KNUDSEN THERMAL TRANSPIRATION RATIO

Statement

Two vessels hold the same dilute gas at temperatures T₁ and T₂ and are joined by a small aperture in free-molecular flow. The net flow of molecules through the aperture is zero if and only if

p₁/p₂ = √(T₁/T₂), (1)

or, equivalently,

n₁/n₂ = √(T₂/T₁). (2)

The colder vessel then has the lower pressure and the higher number density. Neither the molecular mass nor the aperture area enters the ratios.

Symbols and conventions

Index 1 denotes the cold interior of a cryopump and index 2 the warm chamber, so T₁ < T₂.
n is the number density of molecules, p the pressure, T the absolute temperature, m the mass of one molecule and k the Boltzmann constant.
A is the area of the aperture. The x axis is normal to it and points from vessel 1 to vessel 2. A net flow is counted positive in this direction.
J is the number of molecules that strike unit area per unit time from one side. J₁ refers to molecules arriving from vessel 1 and J₂ to those arriving from vessel 2. Both are positive numbers.

Premises

P1. The gas in each vessel is ideal, is at rest as a whole, and has uniform density n and the Maxwell velocity distribution at the vessel's temperature T. The molecules that approach the aperture from a vessel have this same distribution.

P2. The aperture is an opening in a wall of zero thickness. Every molecule that reaches it from one side passes to the other side.

P3. The mean free path in each vessel is large compared with the width of the aperture. Molecules cross the opening independently, and the two opposing streams do not alter each other.

P4. The aperture is small compared with the vessels, and a molecule that has entered a vessel takes on the distribution of that vessel before it returns to the aperture. The temperatures are held fixed from outside.

Proof

Step 1. The velocity distribution.

By P1 the fraction of molecules with velocity in the element dvₓ dv_y dv_z is f dvₓ dv_y dv_z, where

f = (m/(2πkT))^(3/2) exp(−m(vₓ² + v_y² + v_z²)/(2kT)). (3)

The prefactor normalises f to 1, because each velocity component contributes the Gaussian integral

∫ exp(−m v_y²/(2kT)) dv_y = √(2πkT/m), taken from −∞ to ∞. (4)

Step 2. Counting the molecules that arrive.

Consider vessel 1 and a velocity with vₓ > 0. The molecules with this velocity that reach the aperture within a short time dt are those inside an oblique cylinder with base A and slant edge v dt, where v is the speed. Its height along the normal is vₓ dt, so its volume is A vₓ dt. The number of such molecules is therefore

n f A vₓ dt dvₓ dv_y dv_z.

Division by A dt and summation over all velocities directed towards the aperture give

J = n ∫∫∫ vₓ f dvₓ dv_y dv_z, with vₓ from 0 to ∞ and v_y, v_z from −∞ to ∞. (5)

For vessel 2 the molecules approach with vₓ < 0. Since f is even in vₓ, reversing the axis gives the same expression with n₂ and T₂.

Step 3. Evaluating the flux.

The integrals over v_y and v_z in (5) are both of the form (4). They cancel two of the three factors √(m/(2πkT)) in f, which leaves

J = n √(m/(2πkT)) ∫ vₓ exp(−m vₓ²/(2kT)) dvₓ, from 0 to ∞.

Substitute u = m vₓ²/(2kT). Then vₓ dvₓ = (kT/m) du, and the remaining integral is

(kT/m) ∫ exp(−u) du = kT/m, from 0 to ∞.

Hence

J = n √(m/(2πkT)) · kT/m = n √(kT/(2πm)). (6)

With the mean speed of the Maxwell distribution, c = √(8kT/(πm)), the same result reads J = nc/4, because c/4 = √(8kT/(16πm)) = √(kT/(2πm)).

Step 4. From density to pressure.

The pressure is the normal force per unit area on a wall of the vessel away from the aperture. Arriving molecules deliver normal momentum, and leaving molecules deliver recoil. In the gas of P1 each of these two groups contributes nm times the integral of vₓ² f over its own half of the velocities. The sum is

p = nm ∫∫∫ vₓ² f dvₓ dv_y dv_z = nm · kT/m = nkT, (7)

where all components now run from −∞ to ∞ and kT/m is the variance of vₓ in (3). Inserting n = p/(kT) into (6) gives

J = (p/(kT)) √(kT/(2πm)) = p/√(2πmkT). (8)

Step 5. The condition of zero net flow.

By P2 every arriving molecule crosses, and by P3 the two streams add without mutual influence. The net number of molecules that pass from vessel 1 to vessel 2 per unit time is

Φ = A(J₁ − J₂) = A √(k/(2πm)) (n₁√T₁ − n₂√T₂). (9)

The factor in front of the bracket is positive. So Φ = 0 if and only if

n₁√T₁ = n₂√T₂,

and division by n₂√T₁ gives (2). With (7), the pressure ratio is

p₁/p₂ = n₁T₁/(n₂T₂) = √(T₂/T₁) · T₁/T₂ = √(T₁/T₂),

which is (1). Each of these steps can be reversed, so (1) and (2) are equivalent. This completes the proof.

Step 5 is illustrated by plotting the pressure ratio (1) and the density ratio (2) against T₁/T₂, the only quantity on which they depend. As vessel 1 is made colder relative to vessel 2, p₁/p₂ falls below 1 and n₁/n₂ rises above 1; at T₁/T₂ = 1/4 they are 1/2 and 2. The two curves meet at 1 when the temperatures are equal.

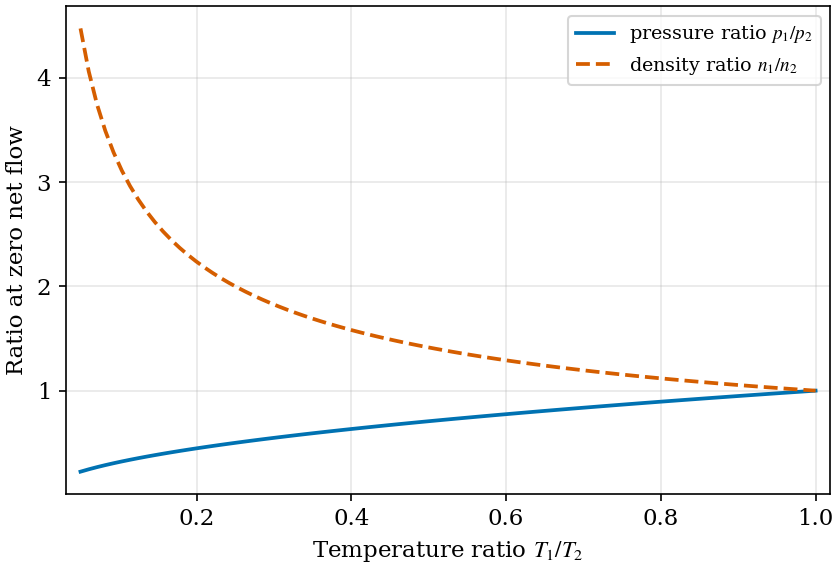

Why equal pressures do not stop the flow

The molecules arriving from one side carry normal momentum across unit area of the aperture at the rate nkT/2, which is half of the sum in (7). Division by J from (6) gives the mean normal momentum of a crossing molecule:

(nkT/2)/(n√(kT/(2πm))) = √(πmkT/2). (10)

A molecule from the warm side carries more momentum than one from the cold side. Equal pressures therefore mean equal momentum rates, made up of fewer warm molecules and more cold ones. For p₁ = p₂ = p, equation (8) gives

Φ = (Ap/√(2πmk)) (1/√T₁ − 1/√T₂) > 0,

so there is a net flow out of the cold vessel. For equal densities n₁ = n₂ = n, equation (9) gives

Φ = An √(k/(2πm)) (√T₁ − √T₂) < 0,

so there is a net flow into the cold vessel. The state of zero flow lies between these two cases: its pressure ratio p₁/p₂ is below 1, and its density ratio n₁/n₂ is above 1.

Approach to the steady state

Let the vessels be closed, with fixed volumes V₁ and V₂, and let their walls neither take up nor release molecules on balance. Let the density in each vessel stay uniform while it changes. Write N₁ = n₁V₁ and N₂ = n₂V₂ for the numbers of molecules, with constant sum N. Equation (9) then becomes

dN₁/dt = −a₁N₁ + a₂N₂, where a₁ = (A/V₁)√(kT₁/(2πm)) and a₂ = (A/V₂)√(kT₂/(2πm)).

With N₂ = N − N₁ this is

dN₁/dt = −(a₁ + a₂)(N₁ − N₁*), where N₁* = a₂N/(a₁ + a₂).

Its solution is

N₁(t) = N₁* + (N₁(0) − N₁*) exp(−(a₁ + a₂)t). (11)

Every initial division of the gas therefore decays towards N₁*. In the final state N₂* = N − N₁* = a₁N/(a₁ + a₂), and the density ratio is

(N₁*/V₁)/(N₂*/V₂) = a₂V₂/(a₁V₁) = √(T₂/T₁).

This is (2). The volumes affect the rate of approach but not the final ratio.

Energy flow at zero molecular flow

The translational energy that arrives per unit area and time is obtained from (5) with the additional factor m(vₓ² + v_y² + v_z²)/2. Its mean value per crossing molecule has three parts. The v_y and v_z terms give kT/2 each. The vₓ term is weighted by vₓ, and with the substitution of Step 3 it gives

kT ∫ u exp(−u) du / ∫ exp(−u) du = kT, with both integrals from 0 to ∞.

The sum is 2kT. At zero net molecular flow J₁ = J₂ = J, and the net translational energy flow from vessel 2 to vessel 1 is

Q = 2k(T₂ − T₁)AJ > 0. (12)

The number flow is balanced while the translational energy flow is not. The state is therefore steady without being a thermal equilibrium, and it needs the external temperature control of P4. Rotational energy is not counted in Q.

Intermediate shields and net uptake

Let a shield space at temperature Tₛ and pressure pₛ lie between the two vessels, joined to each of them by an aperture that satisfies P1 to P4. If the net flow through both apertures is zero, (1) applies to each, and

p₁/p₂ = (p₁/pₛ)(pₛ/p₂) = √(T₁/Tₛ) · √(Tₛ/T₂) = √(T₁/T₂).

The temperature of the shield cancels.

Return to a single aperture, and let the cold surfaces take up S molecules per unit time on balance while P1 to P4 still hold. In the steady state the aperture must supply this number, so A(J₂ − J₁) = S. Division by AJ₂ and use of (8) give

p₁/p₂ = √(T₁/T₂) (1 − S/(AJ₂)). (13)

A cold interior that pumps thus has a pressure below the transpiration value. Equation (1) is recovered for S = 0, when uptake and release on the cold surfaces balance.

Numerical illustration: hydrogen between a cryopump and its chamber

The interior of the cryopump is at T₁ = 20 K and the chamber at T₂ = 300 K. The gas is H₂ with m = 2.016 amu. The chamber pressure is p₂ = 10⁻⁶ Pa, and the aperture is a circle of diameter D = 10 mm. Uptake and release of hydrogen on the cold surfaces are taken to balance, so S = 0.

The pressure ratio from (1) is

p₁/p₂ = √(20/300) = 0.258,

and the pressure in the cold interior is

p₁ = 2.58 × 10⁻⁷ Pa.

The densities follow from n = p/(kT):

n₁ = 9.35 × 10¹⁴ m⁻³ in the cryopump,
n₂ = 2.41 × 10¹⁴ m⁻³ in the chamber.

Their ratio is n₁/n₂ = 3.87, in agreement with (2). If the chamber pressure were taken for the pressure in the cold interior, the latter would be overstated by this same factor, since p₂/p₁ = √(T₂/T₁).

The flux from either side is

J₁ = J₂ = 1.07 × 10¹⁷ m⁻² s⁻¹,

so 8.41 × 10¹² molecules per second cross the aperture in each direction. If the interior were instead at the chamber pressure p₂, the net flow out of it would be AJ₂(√(T₂/T₁) − 1) = 2.42 × 10¹³ molecules per second.

At zero net molecular flow, equation (12) gives a translational energy flow into the cold interior of Q = 6.51 × 10⁻⁸ W.

The free-molecular premise P3 is checked with a hard-sphere model of assumed collision diameter d = 0.3 nm. For such a gas in a Maxwell distribution the mean free path is λ = 1/(√2 π d² n). This gives λ₁ = 2670 m in the cryopump and λ₂ = 1.04 × 10⁴ m in the chamber. The ratios D/λ₁ = 3.74 × 10⁻⁶ and D/λ₂ = 9.65 × 10⁻⁷ are both far below 1, so the model satisfies P3. Under the stated premises, hydrogen at 10⁻⁶ Pa in the chamber is thus balanced by hydrogen at 2.58 × 10⁻⁷ Pa in the cryopump.